Dear colleague,

The spherical cutoff removes the periodic images from a Hartree energy on one condition: the density must vanish outside a finite region. An exponential density, such as a simple model of H⁻, has no such region. Below I show where the condition enters, what replaces it, and what this costs for H⁻.

Conventions: atomic units, with lengths in bohr and energies in hartree unless meV is stated. The density n(r) is an electron number density, the cell is a cube of edge L and volume Ω = L³, and n(G) = ∫ n(r) exp(−iG·r) d³r over all space.

1. Where the assumption enters

Replace 1/r by a kernel that equals 1/r for r < Rc and zero beyond. Its Fourier transform is

v(G) = (4π/G) ∫₀^Rc sin(Gr) dr = 4π[1 − cos(G Rc)]/G², with v(0) = 2πRc².

The plane-wave energy is E_cut = ½ Σ_G |n(G)|² v(G)/Ω. Let P(s) = ∫ n(r) n(r+s) d³r count pairs of density elements separated by s. Poisson summation turns the energy into a sum over lattice vectors R:

E_cut = ½ Σ_R ∫ P(s) v(|R − s|) d³s,

where v(|R − s|) is the truncated kernel in real space.

Now suppose the density has diameter D (its largest internal distance) and extends at most w along each cube axis. The assumption is used twice.

First, the R = 0 term is the isolated Hartree energy E if no pair is farther apart than Rc. This holds for Rc ≥ D.

Second, the terms with R ≠ 0 must vanish. Such an R has a component of magnitude at least L, while the same component of s is at most w. Hence |R − s| ≥ L − w, and L ≥ Rc + w suffices.

For a ball w = D, so Rc = D and L = Rc + D will do. For a filled cube of edge L₀, D = L₀√3 but w = L₀, so L = (1 + √3)L₀ will do. Neutrality was not used, so a charged ion is admissible.

2. What a tail changes

Without finite support, two pieces survive:

E_cut − E = −A + Σ_{R≠0} B(R).

A is the repulsion of pairs within the ion that are farther apart than Rc, which the kernel loses. B(R) is the repulsion with an image at distance R that still falls within the cutoff.

Take n(r) = N(β³/8π) exp(−βr), which holds N electrons. The pair function needs the integral of exp(−βr) exp(−β|r − s|). In elliptic coordinates with foci at the two centres it becomes

(πs³/4) ∫₁^∞ (2ξ² − 2/3) exp(−βsξ) dξ = (π/β³)(1 + x + x²/3) exp(−x), x = βs.

Therefore P(s) = (N²β³/64π)(1 + x + x²/3) exp(−x).

The lost part is A = 2π ∫ s P(s) ds from Rc to infinity. With X = βRc,

A = (N²β/32) q(X), q(x) = (5 + 5x + 2x² + x³/3) exp(−x).

Setting Rc = 0 loses everything, so the isolated energy is E = 5N²β/32.

For an image at R ≥ Rc, average P over a sphere of radius s whose centre lies at distance R from the centre of P. The average is (1/2sR) ∫ t P(t) dt between R − s and R + s. Integrating over s from 0 to Rc gives

B(R) = (N²/64R) [Φ(β(R − Rc)) − 2Φ(βR) + Φ(β(R + Rc))],

Φ(x) = ∫ₓ^∞ q(t) dt = (16 + 11x + 3x² + x³/3) exp(−x).

Now choose Rc = L/2, as for a ball. The six nearest images, through the first Φ in the bracket, decay as exp(−X) times powers of X, just as A does. The other two Φ terms carry exp(−2X) or less. The next images, at R = L√2, carry exp(−(2√2 − 1)X). Both fall off faster than exp(−X), so the first correction is

δE = −(N²β/32) [q(X) − 3Φ(X)/(2X)]
   = −(N²β/32) (X³/3 + 3X²/2 + X/2 − 23/2 − 24/X) exp(−X).

For large X the cubic term leads and comes from A alone. The cutoff then makes the Hartree energy too low: losing distant pairs outweighs gaining image pairs.

3. The size for H⁻

Put both electrons, with opposite spins, in the orbital (ζ³/π)^½ exp(−ζr). The kinetic, nuclear and repulsion energies add up to ζ² − 2ζ + 5ζ/8, which is lowest at ζ = 0.6875. The density is then the one above with N = 2 and β = 2ζ = 1.375. Its isolated Hartree energy is 5ζ/4 = 0.8594 hartree.

Take a box of edge L = 16 bohr and a cutoff of 8 bohr. If we treated the ion as a ball of diameter Rc, we would be ignoring 0.177 electrons outside that ball. The energy terms are:

Lost pairs, −A: −58.2 meV
Six nearest images: +10.0 meV
First correction, δE: −48.2 meV

As a check, I summed the original reciprocal-space expression directly, with each integer index of G running from −13 to 13. It lies 48.3 meV below the isolated energy. The omitted terms of that sum are non-negative, so completing it can only raise the result.

The same formula gives, for other boxes with Rc = L/2:

L = 12 bohr: δE = −341 meV
L = 20 bohr: δE = −5.71 meV
L = 24 bohr: δE = −0.607 meV

If you can tolerate an error of 1 meV in the Hartree energy, set |δE| to that value. The result is L = 23.1 bohr.

Setting |δE| to the tolerance picks out the crossing of the |δE| curve with the horizontal line at 1 meV, plotted here against L for H⁻ with Rc = L/2 and with N = 2 and β = 1.375 held fixed. The lost pairs outweigh the six nearest images over the whole range shown, and |δE| falls steeply as the box grows.

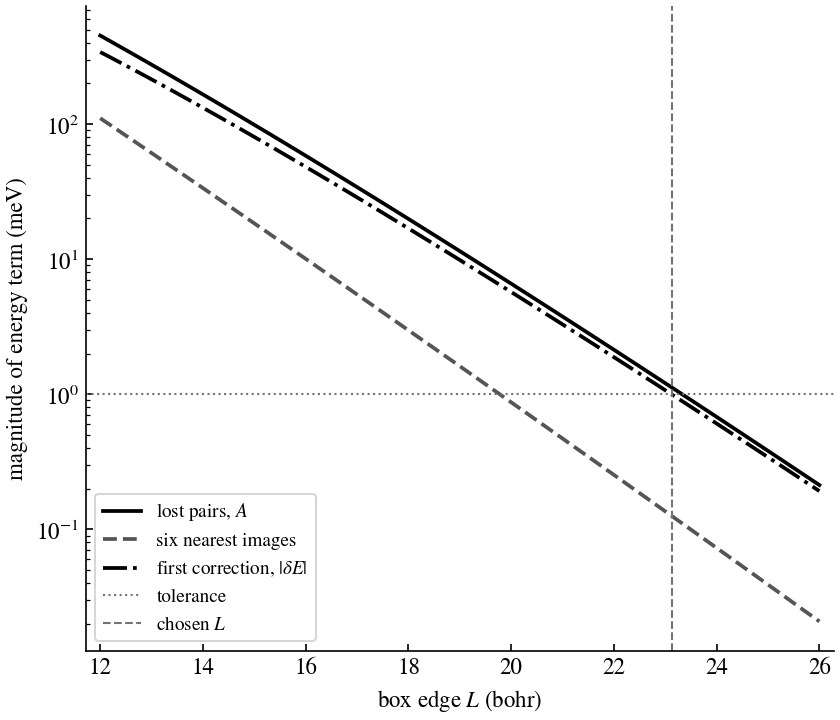

These are errors of the Hartree term at fixed density. In this doubly occupied orbital, exchange equals minus half the Hartree energy for either kernel. If exchange is evaluated with the same cutoff, the error in the total electron repulsion is therefore δE/2, or −24.1 meV in the 16 bohr box.

For an exponential density, then, the finite diameter is replaced by a tolerance: choose the error you accept, solve for X, and set Rc = X/β and L = 2Rc.